# Maugis–Dugdale contact between the JKR and DMT limits

**Premises.** A sphere of radius $R$ touches a flat. Both are linear elastic and frictionless, and the contact is small enough that the undeformed gap is $r^2/(2R)$ and each body responds as a half-space. The effective modulus is $E^*$, with $1/E^*=(1-\nu_1^2)/E_1+(1-\nu_2^2)/E_2$, and $K=4E^*/3$. The surfaces attract with constant stress $\sigma_0$ while their gap lies between 0 and $h_0$, and with zero stress beyond $h_0$. The work of adhesion is therefore $w=\sigma_0h_0$.

**Conventions.** Load $P$, pressure $p$ and approach $\delta$ are positive in compression. The surfaces touch for $r<a$, and cohesion acts across the open gap for $a<r<c$. Write

$$m=\frac ca>1,\qquad u=\sqrt{m^2-1},\qquad v=\operatorname{arcsec}m\in(0,\pi/2),$$

$$a_s=\left(\frac{\pi wR^2}{K}\right)^{1/3},\qquad \bar a=\frac a{a_s},\qquad \bar P=\frac{P}{\pi wR},\qquad \lambda=2\sigma_0\left(\frac{R}{\pi wK^2}\right)^{1/3}.$$

**Result.** Equilibrium states satisfy

$$\bar P=\bar a^3-\lambda\bar a^2\,[u+m^2v],$$

$$\frac{\lambda\bar a^2}{2}\,[u+(m^2-2)v]+\frac{4\lambda^2\bar a}{3}\,[uv-m+1]=1 .$$

At fixed $\bar a$, the load tends to the DMT form $\bar a^3-2$ as $\lambda\to0$ and to the JKR form $\bar a^3-\sqrt{6\bar a^3}$ as $\lambda\to\infty$. Problems 1 to 5 prove this, and Problem 6 applies it.

## Problem 1. The traction

A rigid flat punch of radius $s$ pressed in by $d$ gives, by Boussinesq's solution,

$$p=\frac{E^*d}{\pi\sqrt{s^2-r^2}}\ (r<s),\qquad \text{load}=2E^*sd,\qquad U=\begin{cases}d,&r\le s\\ \frac{2d}{\pi}\arcsin\frac sr,&r>s\end{cases}$$

where $U$ is the combined surface displacement of the two bodies. Superpose punches of depth $q(s)\,ds$ for $0<s<c$. Show that

$$q(s)=\frac{2s}{R}\ (s<a),\qquad q(s)=-\frac{2\sigma_0}{E^*}\frac{s}{\sqrt{c^2-s^2}}\ (a<s<c)$$

produces $p=-\sigma_0$ on the annulus and a bounded stress inside the contact.

**Solution.** The superposed pressure is

$$p(r)=\frac{E^*}{\pi}\int_r^c\frac{q(s)\,ds}{\sqrt{s^2-r^2}} .$$

For $r<a$, the substitution $s=c\cos\theta$ gives

$$\int_a^c\frac{s\,ds}{\sqrt{c^2-s^2}\sqrt{s^2-r^2}}=\int_0^{v}\frac{c\cos\theta\,d\theta}{\sqrt{c^2\cos^2\theta-r^2}}=\arccos\sqrt{\frac{a^2-r^2}{c^2-r^2}} .$$

If $r$ lies on the annulus, the lower limit $a$ is replaced by $r$ and the integral is $\pi/2$. Hence $p=-(2\sigma_0/\pi)(\pi/2)=-\sigma_0$ there. Inside the contact,

$$p(r)=\frac{2E^*}{\pi R}\sqrt{a^2-r^2}-\frac{2\sigma_0}{\pi}\arccos\sqrt{\frac{a^2-r^2}{c^2-r^2}} .$$

The first term is non-negative and the arccosine is at most $\pi/2$, so $p\ge-\sigma_0$. At $r=a$ the pressure joins the annulus value continuously.

## Problem 2. The gap

Show that this $q$ closes the gap for $r<a$, and that for $r>a$ the gap is

$$h(r)=\frac2\pi\int_a^r\left[\frac{2s}{R}-q(s)\right]\arccos\frac sr\,ds,$$

with $q=0$ for $s>c$. Show that $h$ increases with $r$.

**Solution.** At the centre every punch contributes its full depth, so $\delta=U(0)=\int_0^cq\,ds$. At radius $r$, punches with $s<r$ contribute the fraction $\frac2\pi\arcsin(s/r)=1-\frac2\pi\arccos(s/r)$. Therefore

$$h(r)=\frac{r^2}{2R}-\delta+U(r)=\frac{r^2}{2R}-\frac2\pi\int_0^rq(s)\arccos\frac sr\,ds .$$

Since $\int_0^1x\arccos x\,dx=\pi/8$,

$$\frac2\pi\int_0^r\frac{2s}{R}\arccos\frac sr\,ds=\frac{r^2}{2R}.$$

Insert this integral for the first term of $h$. The integrand becomes $(2s/R-q)\arccos(s/r)$, which vanishes for $s<a$. Thus $h=0$ in the contact, and the stated formula holds outside it.

For $s>a$, $q\le0$ and the bracket is positive. Both $\arccos(s/r)$ and the upper limit grow with $r$, so $h$ increases. The condition $h(c)=h_0$ consequently places the whole annulus within the range of cohesion and everything beyond $c$ outside it.

## Problem 3. Load and edge condition

Show that

$$P=\frac{Ka^3}{R}-2\sigma_0a^2[u+m^2v],$$

$$h(c)=\frac{a^2}{\pi R}\,f+\frac{16\sigma_0a}{3\pi K}\,g,\qquad f=u+(m^2-2)v,\quad g=uv-m+1 .$$

**Solution.** Adding the punch loads gives

$$P=2E^*\int_0^csq\,ds=\frac{4E^*a^3}{3R}-4\sigma_0\int_a^c\frac{s^2\,ds}{\sqrt{c^2-s^2}} .$$

With $s=c\cos\theta$, the last integral is $c^2\int_0^v\cos^2\theta\,d\theta=\frac{c^2}{2}(v+\sin v\cos v)$. Since $\cos v=1/m$ and $\sin v=u/m$, it equals $\frac{a^2}{2}(m^2v+u)$. This proves the load formula.

For the gap, set $r=c$ in Problem 2 and use the same substitution:

$$h(c)=\frac{4c^2}{\pi R}\int_0^v\theta\sin\theta\cos\theta\,d\theta+\frac{4\sigma_0c}{\pi E^*}\int_0^v\theta\cos\theta\,d\theta .$$

Integration by parts yields

$$c^2\int_0^v\theta\sin\theta\cos\theta\,d\theta=\frac{a^2}{4}f,\qquad c\int_0^v\theta\cos\theta\,d\theta=c(v\sin v+\cos v-1)=a\,g .$$

Finally, $E^*=\frac{3}{4}\,K$ turns the prefactor $4\sigma_0/(\pi E^*)$ into that of the stated formula.

## Problem 4. Scaled equations

Derive the two scaled equations, and show that each $\bar a>0$ belongs to one $m>1$ at given $\lambda>0$.

**Solution.** The definitions imply

$$\pi wR=\frac{Ka_s^3}{R},\qquad \lambda=\frac{2\sigma_0R}{Ka_s}.$$

Dividing $P$ by $\pi wR$ gives the first term $\bar a^3$ and the coefficient $2\sigma_0a_s^2R/(Ka_s^3)=\lambda$ in the second. The edge condition is $\sigma_0h(c)/w=1$. Its coefficients are

$$\frac{\sigma_0a_s^2}{\pi wR}=\frac\lambda2,\qquad \frac{16\sigma_0^2a_s}{3\pi wK}=\frac{16}{3}\left(\frac{\sigma_0R}{Ka_s}\right)^2=\frac{4\lambda^2}{3}.$$

This completes the scaled pair. At fixed $m$ the edge condition is quadratic in $\bar a$, with positive root

$$\bar a=\frac{2}{B+\sqrt{B^2+2\lambda f}},\qquad B=\frac{4\lambda^2g}{3}.$$

The integrals of Problem 3 give $f=4m^2\int_0^v\theta\sin\theta\cos\theta\,d\theta$ and $g=m\int_0^v\theta\cos\theta\,d\theta$. Both are products of positive increasing functions of $m$. They rise from 0 at $m=1$ without bound, so $\bar a$ falls continuously from infinity to 0 and takes each positive value once.

## Problem 5. The two limits

Find $\bar P(\bar a)$ at fixed $\bar a$ for $\lambda\to0$ and $\lambda\to\infty$.

**Solution.** *Small $\lambda$.* The edge condition can hold only if $m\to\infty$. Since $u+m^2v=f+2v$, eliminating $f$ from the load gives the identity

$$\bar P=\bar a^3-2-2\lambda\bar a^2v+\frac{8}{3}\lambda^2\bar a\,g .$$

Here $f$ grows as $\pi m^2/2$ and $g$ as $(\pi/2-1)m$. The first term of the edge condition keeps $\lambda m^2$ bounded, so $\lambda^2m=\lambda^{3/2}\sqrt{\lambda m^2}\to0$. Both corrections vanish and $\bar P\to\bar a^3-2$. The infimum of this limiting curve is $-2$, approached as $\bar a\to0$.

*Large $\lambda$.* The second term of the edge condition forces $g\to0$, hence $v\to0$. Then $f=\frac43v^3+\dots$, $g=\frac12v^2+\dots$ and $u+m^2v=2v+\dots$. The edge condition becomes

$$\frac23\lambda\bar a^2v^3+\frac23\lambda^2\bar a v^2\to1 .$$

The second term keeps $\lambda v$ bounded, so the first vanishes and $\lambda v\to\sqrt{3/(2\bar a)}$. Thus

$$\bar P\to\bar a^3-2\bar a^2\sqrt{\frac{3}{2\bar a}}=\bar a^3-\sqrt{6\bar a^3}.$$

With $y=\bar a^{3/2}$ this is $y^2-\sqrt6\,y$, whose minimum is $-3/2$ at $y=\sqrt6/2$.

At small $\bar a$ the load for $\lambda=$ 0.103 stays near the DMT form, then falls below it as $\bar a$ grows, while the load for $\lambda=$ 3 lies close to the JKR form. The plot shows $\bar P$ against $\bar a$ with $\lambda$ held fixed along each curve, together with the two limits and the intermediate case $\lambda=$ 1. The smallest $\lambda$ is that of the model particle in Problem 6.

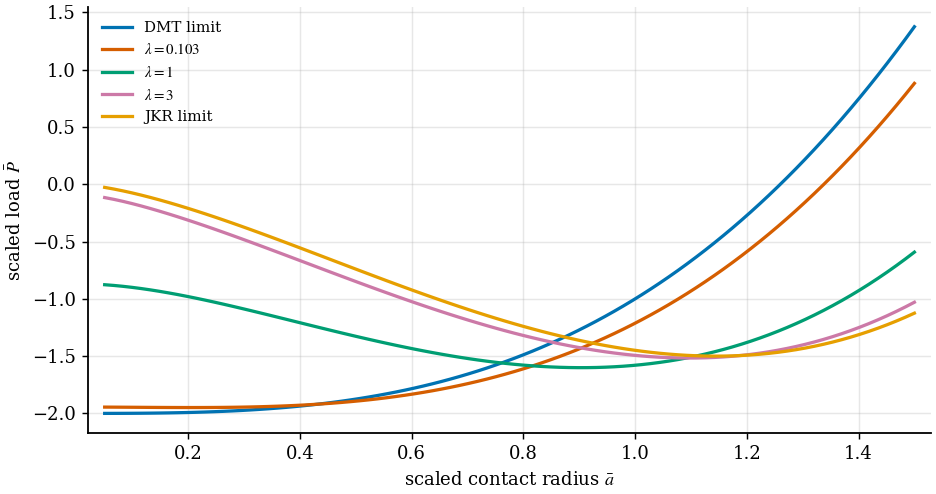

## Problem 6. A silica particle on silica in water

A particle of diameter 500 nm rests on a flat in water. The silica pair is represented by a model with assumed $E^*=$ 35 GPa, assumed work of adhesion in water $w=$ 0.01 J/m² and assumed cohesive range $h_0=$ 0.3 nm. Find $\lambda$, the contact at zero load and the pull-off force under controlled load. The applied load and the cohesive and contact stresses are the only forces.

**Solution.** The radius is $R=$ 250 nm and the cohesive stress is $\sigma_0=w/h_0=$ 33.3 MPa. The scales and the transition parameter are

$$a_s=3.48\ \text{nm},\qquad \pi wR=7.85\ \text{nN},\qquad \lambda=0.103.$$

*Zero load.* Insert $\bar a(m)$ from Problem 4 into $\bar P$ and solve $\bar P=0$. The root is $m=$ 2.91, with $a=$ 4.65 nm and $c=$ 13.5 nm. The ratio $c/R=$ 0.0541 is below one tenth.

*Pull-off.* Under controlled load, the particle detaches at the minimum of $\bar P$ along the family of states. Minimising over $m$ gives the first row below. The other rows use chosen values of $\lambda$ and trace the transition.

| $\lambda$ | $m$ at pull-off | $\bar a$ at pull-off | $-\bar P_{\min}$ |
|---|---|---|---|
| 0.103 (model particle) | 17.1 | 0.204 | 1.949 |
| 0.3 | 4.10 | 0.497 | 1.816 |
| 1 | 1.47 | 0.904 | 1.601 |
| 3 | 1.07 | 1.10 | 1.517 |

The pull-off force of the model particle is

$$F=-\bar P_{\min}\,\pi wR=15.3\ \text{nN}.$$

The JKR value $\frac32\pi wR$ is 11.8 nN and the DMT value $2\pi wR$ is 15.7 nN. The computed force lies between them and closer to the DMT value. At detachment the contact radius is 0.710 nm, while cohesion reaches out to 12.1 nm. These results belong to the model with its assumed $E^*$, $w$ and $h_0$.